Student: The Bohr–Sommerfeld rule sets the action between the turning points, in units of ħ, equal to π(v + 1/2). If I put the energy at the dissociation limit, doesn't that tell me when level v disappears?

Lecturer: The constant 1/2 changes there. To find the change I need three premises.

First, the nuclei, of reduced mass μ, move without rotation on one Born–Oppenheimer curve V(r), with V(∞) = 0. The radial function u, which is r times the wavefunction, obeys

u″ = (2μ/ħ²)(V − E)u, with u(0) = 0. (1)

Second, V has one well with a smooth repulsive wall, crosses zero at r = σ, and equals −Cₙ/rⁿ, with n > 2, beyond a radius r₁.

Third, at E = 0 the wavenumber k = √(−2μV)/ħ satisfies the WKB condition |k′| ≪ k² from the wall to somewhat beyond r₁, apart from a neighbourhood of σ where V can be taken as linear.

Levels are numbered from v = 0, and the zero-energy action is Φ = ∫ k dr, taken from σ to ∞.

Student: You have just assumed WKB. How can the rule then break?

Lecturer: It breaks in the far tail. Define s = 1/(n − 2) and the length β = (2μCₙ/ħ²)^s. In the tail kr = (β/r)^(1/(2s)), so the action remaining between r and infinity is

x = 2s(β/r)^(1/(2s)) = 2skr. (2)

Since |k′| = nk/(2r), we have |k′|/k² = ns/x. The third premise therefore means x₁ = x(r₁) ≫ 1. But x tends to zero at large r, and there the WKB condition fails. Your rule collects π/4 from each of two linear turning points, and at E = 0 the outer one is missing.

The inner one remains. The action from σ to a point in the tail is Φ − x, so the Airy connection formula gives, for x ≫ 1,

u ∝ k^(−1/2) cos(Φ − x − π/4). (3)

Student: And what replaces WKB farther out?

Lecturer: The solution of (1) itself. Put u = √r f(x). By (2), r d/dr = −(x/2s) d/dx, and u″ + k²u = 0 becomes Bessel's equation,

x²f″ + xf′ + (x² − s²)f = 0. (4)

The solution Jₛ has the limits

Jₛ(x) ≈ (x/2)^s/Γ(1 + s) for small x, (5)

Jₛ(x) ≈ √(2/(πx)) cos(x − sπ/2 − π/4) for large x. (6)

Because x^s ∝ r^(−1/2), the function √r Jₛ tends to a constant at large r. Any independent solution of (4) behaves as x^(−s) and makes u grow as r.

Student: Neither can be normalised. Why should either be a level?

Lecturer: A level with binding energy ε = ħ²κ²/(2μ) decays as e^(−κr) at large r. As κ → 0 this tends to a constant, with no term linear in r. A level at threshold means this limit, so it selects √r Jₛ.

Now compare (3) and (6) where both hold. Their amplitudes have the same form, since √(r/x) ∝ k^(−1/2). Their phases must agree up to a multiple of π:

x − Φ + π/4 = x − sπ/2 − π/4 − vπ.

Hence the threshold condition is

Φ/π = v + 1/2 + 1/(2(n − 2)). (7)

For n = 6 the right side is v + 5/8.

Student: So far v is just some integer. Why is it the vibrational quantum number?

Lecturer: Count nodes. For large j, the jth zero of Jₛ lies near x = π(j + s/2 − 1/4). With (7), the mth node of (3), counted from the wall, falls at that position for j = v + 1 − m. The total is m + j − 1 = v nodes, so by Sturm's oscillation theorem this is level v. Deepening the well lowers each level and raises Φ. The bound levels are thus those for which the right side of (7) is less than Φ/π.

Student: What if Φ misses the threshold value?

Lecturer: Then the growing solution enters. From here on take n = 6, so that s = 1/4 and x = β²/(2r²), and write

u = √r [A J₁/₄(x) + B J₋₁/₄(x)].

The limits (5) and (6) also hold for order −1/4. With θ = x − π/4, the cosine in (3) is sin(Φ − θ), and matching requires, in a convenient normalisation,

A cos(θ − π/8) + B cos(θ + π/8) = sin(Φ − θ)/√2.

Setting θ = 3π/8 and θ = −3π/8 in this identity isolates the coefficients:

A = sin(Φ − 3π/8), B = cos(Φ − π/8).

At large r, (5) gives

u → A√(β/2)/Γ(5/4) + Br√(2/β)/Γ(3/4).

The scattering length a is defined by u ∝ r − a in this limit, so a = −(A/B)βΓ(3/4)/(2Γ(5/4)). The subtraction formula for the sine gives A/B = [tan(Φ − π/8) − 1]/√2. Using Γ(5/4) = Γ(1/4)/4 and Γ(1/4)Γ(3/4) = π√2, we obtain

a = ā[1 − tan(Φ − π/8)], (8)

ā = 2πβ/Γ(1/4)² = 0.478 (2μC₆/ħ²)^(1/4).

Let v be the last bound level and δ = Φ/π − v − 5/8. Then a = ā(1 + cot πδ), which diverges as that level reaches threshold, δ → 0.

Student: For large a, I would match e^(−κr) to 1 − r/a and get κ = 1/a. But the divergent term in your formula is a − ā. Which length fixes the binding energy?

Lecturer: They share the leading order, so we need the next one. Normalise the zero-energy solution u₀ to approach w₀ = 1 − r/a, and the bound solution u to approach w = e^(−κr). Equation (1) gives

(u₀u′ − uu₀′)′ = κ²u₀u,

and w₀ and w obey the same identity. Subtract the first identity from the second and integrate from 0 to ∞. The exponential removes the boundary terms at infinity. At the origin u₀ and u vanish, while w₀w′ − ww₀′ = 1/a − κ. Therefore

κ − 1/a = κ²L, with L = ∫ (w₀w − u₀u) dr. (9)

Rearranged, this reads a = 1/κ + L/(1 − κL). As δ → 0, both w₀ and w tend to 1, and both u₀ and u tend to the threshold solution uₜ. So a − 1/κ tends to

ℓ = ∫ (1 − uₜ²) dr,

taken from 0 to ∞. In the tail, by (5),

uₜ = Γ(5/4)(2/x)^(1/4) J₁/₄(x).

The integrand falls as r⁻⁴, so ℓ is finite.

The plot below shows this tail form of uₜ against r/β for n = 6, together with the WKB form (3) at the threshold value of Φ, scaled to match it at large x. The two agree through the oscillations and part near x = 1, beyond which the WKB form keeps growing while uₜ levels off at 1. Most of ℓ therefore comes from r < β, where uₜ² falls well short of 1.

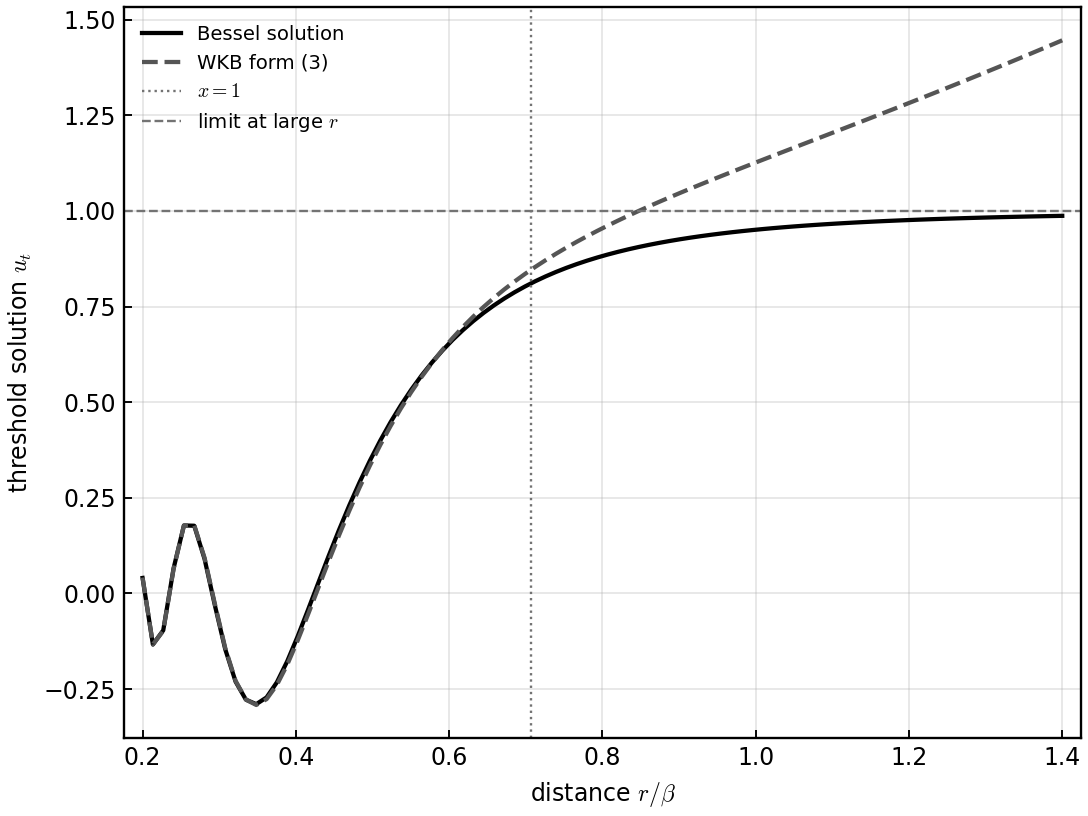

Student: That integral runs through the well, where your Bessel function is the wrong solution.

Lecturer: By (3) and (6), uₜ² there has an envelope of order 1/(kβ). Take k in the well to be of order k(r₁) or greater. Then the true uₜ² and its tail form each contribute, inside r₁, at most of order r₁/(βk(r₁)) = β/(2x₁)². Since x₁ ≫ 1, this is small compared with β, and we use the tail form throughout.

Integration by parts gives ℓ = ∫ 2r uₜ (duₜ/dr) dr. Insert r = β/√(2x) and the recurrence (x^(−s)Jₛ)′ = −x^(−s)Jₛ₊₁:

ℓ = 2βΓ(5/4)² ∫ J₁/₄ J₅/₄ dx/x,

again from 0 to ∞. Bessel's equation for the two orders gives

[x(J₁/₄ J₅/₄′ − J₅/₄ J₁/₄′)]′ = (3/2) J₁/₄ J₅/₄/x.

By (5) and (6) the bracket rises from 0 to 2/π, so the integral is 4/(3π). Thus

ℓ = Γ(1/4)²β/(6π) = 1.46 ā,

and for a ≫ ā the last level is bound by

ε ≈ ħ²/[2μ(a − ℓ)²]. (10)

This includes the first relative correction in ā/a. The form ħ²/[2μ(a − ā)²] has the same leading term. Expanding the ratio of the two shows that it lies below (10) by the fraction 2(ℓ − ā)/a = 0.918 ā/a, to first order.

Student: I want to see that tested on a molecule, against a calculation without WKB.

Lecturer: Take a model of the X state of Ca₂, with atomic mass 39.96 amu, μ equal to half of that, and the assumed curve

V = C₆(σ⁴/r¹⁰ − 1/r⁶).

Its minimum lies at r⁴ = 5σ⁴/3 and has depth D = (2/5)(3/5)^(3/2) C₆/σ⁶. Assume C₆ = 2100 in atomic units and D/hc = 1050 cm⁻¹, chosen to put a level near threshold. The results belong to this model.

With X = β²/(2σ²), the repulsive term is (x/X)² times the attractive one, so the pure tail is approached where x ≪ X. The action is

Φ = ∫ √(1 − x²/X²) dx = πX/4,

taken from 0 to X.

For this curve we can check (7) directly. Equation (4) gains a term −x⁴f/X² on the left. Substituting f = x^(1/4) e^(−z/2) g(z), with z = x²/X, gives Laguerre's equation,

zg″ + (5/4 − z)g′ + (X/4 − 5/8)g = 0.

A threshold state needs g regular at z = 0 and f decaying inside the wall. That makes g a polynomial of degree v = X/4 − 5/8, which is Φ/π = v + 5/8 again.

Student: And the numbers?

Lecturer: The parameters give σ = 0.349 nm, β = 5.89 nm, X = 142.6 and Φ/π = 35.6434. The last level is v = 35, with δ = 0.0184. Then ā = 2.81 nm, ℓ = 4.10 nm and, from (8), a = 51.5 nm. The three estimates of ε/h are:

from κ = 1/a, 95.3 kHz;

from κ = 1/(a − ā), 106.7 kHz;

from κ = 1/(a − ℓ), 112.6 kHz.

Numerical diagonalisation of (1) on a grid gives 36 bound levels, the last at ε/h = 112.0 kHz. Equation (10) agrees with that to within 1 percent.

Student: Here the uncorrected rule would have counted the same number of levels. When does the extra 1/8 change the count?

Lecturer: Make the well shallower at fixed C₆, so that Φ ∝ D^(1/3). By (7), level 35 reaches threshold at D/hc = 1048.4 cm⁻¹. The uncorrected rule keeps it bound down to 1037.4 cm⁻¹. Between those two depths it counts one level more than the model has.